# Gate bias of maximum substrate current in a long channel

## Conventions and premises

I consider an n-channel transistor of length $L$ and width $W$, with source and body grounded. I hold $U=V_{DS}>0$ fixed and look for the gate overdrive $u=V_{GS}-V_T$ at which the substrate current $I_{\rm sub}$ is greatest, with the transistor in saturation. The coordinate $y$ runs from source to drain, and $\phi(y)$ is the channel potential measured from the source. The lateral field has magnitude $F=d\phi/dy$ and $y$ component $-F$. Currents and sheet charges are magnitudes.

My model has three premises.

1. **Electrostatics.** The lateral field is uniform over a layer of depth $x_j$ and permittivity $\varepsilon_s$, under an oxide of capacitance $C_{ox}=\varepsilon_{ox}/t_{ox}$ per area. No flux leaves through the bottom of this layer, and its depletion charge $Q_d$ per area is independent of $y$.
2. **Transport.** Electrons move by drift, with velocity $\mu F$ up to a field $F_s$ and $\mu F_s$ above it. The point where $F$ reaches $F_s$ divides the channel into a source section of length $L-\Delta$ and a drain section of length $\Delta$. In the source section I drop $dF/dy$ from Gauss's law, which is the gradual-channel approximation.
3. **Ionization.** In the drain section an electron creates $\alpha=A\exp(-B/F)$ pairs per unit length, where $F$ is the local field and $A$ and $B$ are constants. I count no pairs in the source section. Each hole leaves through the substrate contact without ionizing. The number $M$ of pairs per electron satisfies $M\ll1$, so I take the electron current to be $I_D$ along the whole channel.

To reach a closed form I take four further limits, labelled (a) to (d) where they enter.

## Step 1: Gauss's law for a slice of channel

I take a slice of length $dy$, depth $x_j$ and unit width. The outward displacement flux through its two ends is $-\varepsilon_s x_j\,(dF/dy)\,dy$. Through the oxide it is $-C_{ox}(V_{GS}-V_0-\phi)\,dy$, where the constant $V_0$ collects the flat-band voltage and the surface potential at the source. The enclosed charge is $-(Q_n+Q_d)\,dy$, with $Q_n$ the electron sheet charge. Equating flux to charge and identifying $V_T=V_0+Q_d/C_{ox}$, I get

$$\varepsilon_s x_j\frac{dF}{dy}=Q_n-C_{ox}(u-\phi).\tag{1}$$

## Step 2: Drain current and saturation voltage

In the source section the left side of (1) is dropped, so $Q_n=C_{ox}(u-\phi)$ and $I_D=\mu WC_{ox}(u-\phi)\,d\phi/dy$. I integrate from the source to the end of the section, where the potential is by definition $V_{D\rm sat}$:

$$I_D(L-\Delta)=\mu WC_{ox}\left(uV_{D\rm sat}-\tfrac12V_{D\rm sat}^2\right).\tag{2}$$

At that point the electrons move at $\mu F_s$, so the same current is also

$$I_D=\mu WC_{ox}F_s\,(u-V_{D\rm sat}).\tag{3}$$

I write $P=F_s(L-\Delta)$ and $\delta=u-V_{D\rm sat}$. The bracket in (2) equals $(u^2-\delta^2)/2$, and eliminating $I_D$ gives $\delta^2+2P\delta-u^2=0$. A positive current requires the positive root,

$$u-V_{D\rm sat}=\sqrt{P^2+u^2}-P.\tag{4}$$

By a long channel I mean the two limits **(a)** $u\ll F_sL$ and **(b)** $\Delta\ll L$. Then $P\to F_sL$, and the right side of (4) becomes $u^2/(2F_sL)$, which by (a) is small compared with $u$. Inserting it in (3), I have to leading order

$$V_{D\rm sat}=u,\qquad I_D=\tfrac12Ku^2,\qquad K=\frac{\mu C_{ox}W}{L}.\tag{5}$$

Saturation then corresponds to $0<u<U$.

## Step 3: Field in the drain section

Current and velocity are both constant in the drain section, so $Q_n$ keeps its entry value $C_{ox}(u-V_{D\rm sat})$. With $\psi=\phi-V_{D\rm sat}$, equation (1) becomes

$$\frac{d^2\psi}{dy^2}=\frac{\psi}{l^2},\qquad l^2=\frac{\varepsilon_s}{\varepsilon_{ox}}\,t_{ox}x_j.$$

I now measure $y$ from the start of this section, where $\psi=0$ and $d\psi/dy=F_s$. The solution is

$$\psi=lF_s\sinh\frac yl,\qquad F=F_s\cosh\frac yl=\frac{\sqrt{\psi^2+l^2F_s^2}}{l}.\tag{6}$$

The field rises toward the drain, where $\psi$ reaches $w=U-V_{D\rm sat}$. This end condition fixes the length of the section:

$$w=lF_s\sinh(\Delta/l).\tag{7}$$

## Step 4: The ionization integral

By premise 3 the hole current is $I_{\rm sub}=MI_D$. Changing the variable with $dy=d\psi/F$, I find

$$M=A\int_0^\Delta e^{-B/F}\,dy=A\int_0^w\frac{e^{-B/F}}{F}\,d\psi.\tag{8}$$

I define the voltage $b=Bl$, so that the exponent is $B/F=b/\sqrt{\psi^2+l^2F_s^2}$. For $F<B$ the last integrand in (8) grows with $F$ and is greatest at the drain. Dropping $lF_s$ changes the exponent there by less than $b\,l^2F_s^2/(2w^3)$, because $1-(1+z)^{-1/2}<z/2$ for $z>0$. I take the limit **(c)** $b\,l^2F_s^2/(2w^3)\ll1$ and set $F=\psi/l$. The substitution $s=b/\psi$ then gives

$$M=Al\int_0^w e^{-b/\psi}\,\frac{d\psi}{\psi}=Al\int_x^\infty\frac{e^{-s}}{s}\,ds,\qquad x=\frac bw.$$

One integration by parts yields

$$\int_x^\infty\frac{e^{-s}}{s}\,ds=\frac{e^{-x}}{x}-\int_x^\infty\frac{e^{-s}}{s^2}\,ds.$$

Since $1/s^2\le1/x^2$ in the last integral, it lies between $0$ and $e^{-x}/x^2$. It is therefore less than the fraction $1/x=w/b$ of the first term. In the limit **(d)** $w\ll b$ I keep the first term, and with $l/b=1/B$ I obtain

$$M=\frac AB\,w\,e^{-b/w}.\tag{9}$$

Equation (5) gives $w=U-u$ and the drain current, so

$$I_{\rm sub}(u)=\frac{KA}{2B}\,u^2\,(U-u)\exp\left(-\frac{b}{U-u}\right).\tag{10}$$

## Step 5: The maximum

The function (10) is positive on $0<u<U$ and tends to zero at both ends, so it has a maximum inside. Its logarithmic derivative is

$$\frac{d\ln I_{\rm sub}}{du}=\frac2u-\frac1{U-u}-\frac{b}{(U-u)^2}.$$

The first term is the gain in the number of electrons crossing the channel. The other two are the loss in pairs per electron, as a higher gate bias leaves less voltage across the drain section. Over the common denominator $u(U-u)^2$, which is positive, the numerator is

$$p(u)=2(U-u)^2-u(U-u)-bu=3u^2-(5U+b)u+2U^2.$$

This parabola opens upward, with $p(0)=2U^2>0$ and $p(U)=-bU<0$. One root therefore lies between $0$ and $U$, and the other lies above $U$, outside saturation. At the smaller root $p$ changes from positive to negative, so that root is the single maximum:

$$\boxed{u^*=\frac{5U+b-\sqrt{(5U+b)^2-24U^2}}{6}}\tag{11}$$

The gate bias of maximum substrate current is $V_{GS}^*=V_T+u^*$. The discriminant $D=(5U+b)^2-24U^2$ equals $U^2+10Ub+b^2$ and is positive, so the root is real. The constants $K$ and $A$ multiply (10) as a whole and do not affect the position of the peak. The result rests on premises 1 to 3 and on limits (a) to (d), taken at $u=u^*$.

## Step 6: Dependence on the two voltages

Since $p(2U/3)=-2bU/3<0$, the peak lies at $u^*<2U/3$. I differentiate $p(u^*)=0$ implicitly, using $\partial p/\partial u=-\sqrt D$ at the smaller root:

$$\frac{\partial u^*}{\partial U}=\frac{4U-5u^*}{\sqrt D}>0,\qquad\frac{\partial u^*}{\partial b}=-\frac{u^*}{\sqrt D}<0.$$

The first sign follows from $u^*<2U/3<4U/5$. The peak thus moves to higher gate bias when the drain voltage rises, and to lower gate bias when $b$ rises.

For large $b$ I multiply the numerator and denominator of (11) by $5U+b+\sqrt D$ and expand in $U/b$:

$$u^*=\frac{4U^2}{5U+b+\sqrt D}=\frac{2U^2}{b}\left[1-\frac{5U}{b}+O\!\left(\frac{U^2}{b^2}\right)\right].\tag{12}$$

Hence $u^*$ tends to $2U^2/b$ for $b\gg U$, with a first relative correction of $-5U/b$.

The condition $p(u^*)=0$ also gives bounds for any $b>0$. Written as $(5U+b)u^*=2U^2+3u^{*2}$, it bounds $u^*$ from below. Written as $bu^*=2U^2-u^*(5U-3u^*)$, with the last bracket positive, it bounds $u^*$ from above:

$$\frac{2U^2}{5U+b}<u^*<\frac{2U^2}{b}.\tag{13}$$

## Numerical illustration

I take a transistor with $L$ = 2 µm at $U$ = 5 V, with $b$ = 20 V. Equation (11) gives

$u^*$ = **1.21 V**,

which leaves $w$ = 3.79 V across the drain section. With an assumed threshold of 0.7 V, the model's substrate current peaks at $V_{GS}^*$ = 1.91 V. The peak moves by 0.370 V per volt of drain bias.

The bounds (13) are 1.11 V and 2.50 V. Here $5U/b$ = 1.25 exceeds one, so the condition for truncating (12) is not met. The limiting form $2U^2/b$ is 2.07 times $u^*$, and at that overdrive (10) gives 18.5 percent of the peak current.

For the size of the currents I assume the following model parameters: $\varepsilon_s$ = 12 $\varepsilon_0$, $\varepsilon_{ox}$ = 4 $\varepsilon_0$, $t_{ox}$ = 20 nm, $x_j$ = 200 nm, $W$ = 10 µm, $\mu$ = 200 cm²/(V s), $F_s$ = 5 V/µm and $A$ = 100 µm⁻¹. They give $l$ = 110 nm and $B=b/l$ = 183 V/µm. At the peak, (5), (9) and (10) give $I_D$ = 129 µA, $M$ = 0.0106 and $I_{\rm sub}$ = 1.37 µA. The four quantities that I treated as small take these values, with $\Delta$ from (7):

| Limit | Quantity | Value at $u^*$ |
|---|---|---|
| (a) | $u/(F_sL)$ | 0.12 |
| (b) | $\Delta/L$ | 0.14 |
| (c) | $b\,l^2F_s^2/(2w^3)$ | 0.055 |
| (d) | $w/b$ | 0.19 |

To find their combined effect I solve the same model without these four limits, using $\Delta$ as the parameter. Equation (7) gives $V_{D\rm sat}=U-lF_s\sinh(\Delta/l)$, and (2) and (3) give

$$u=V_{D\rm sat}+\frac{V_{D\rm sat}^2}{2\,(P-V_{D\rm sat})}.$$

I take $I_D$ from (3), integrate (8) numerically with the field (6), and maximize the product $MI_D$ over $\Delta$. The maximum lies at $\Delta$ = 0.286 µm and $u$ = 1.43 V, where $I_{\rm sub}$ = 1.75 µA. For these assumed parameters, the long-channel overdrive of 1.21 V from (11) lies 15 percent below that of the model solved without the four limits.

The closed form (10) and the model solved without limits (a) to (d) are compared in the figure, which shows $I_{\rm sub}$ against $u$ at $U$ = 5 V, $b$ = 20 V and $L$ = 2 µm, with the other parameters as assumed above. The two curves nearly coincide at small overdrive, and each has a single maximum. The closed form turns over earlier, reaching 1.37 µA against 1.75 µA, and stays below the other curve on the falling side.

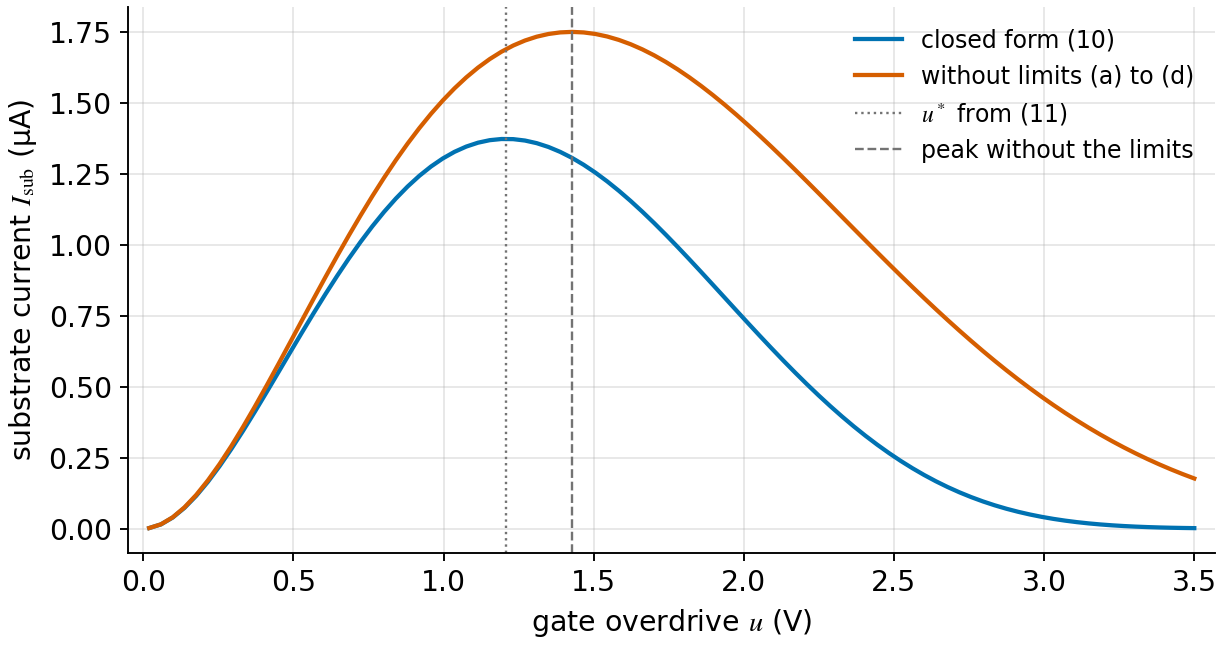

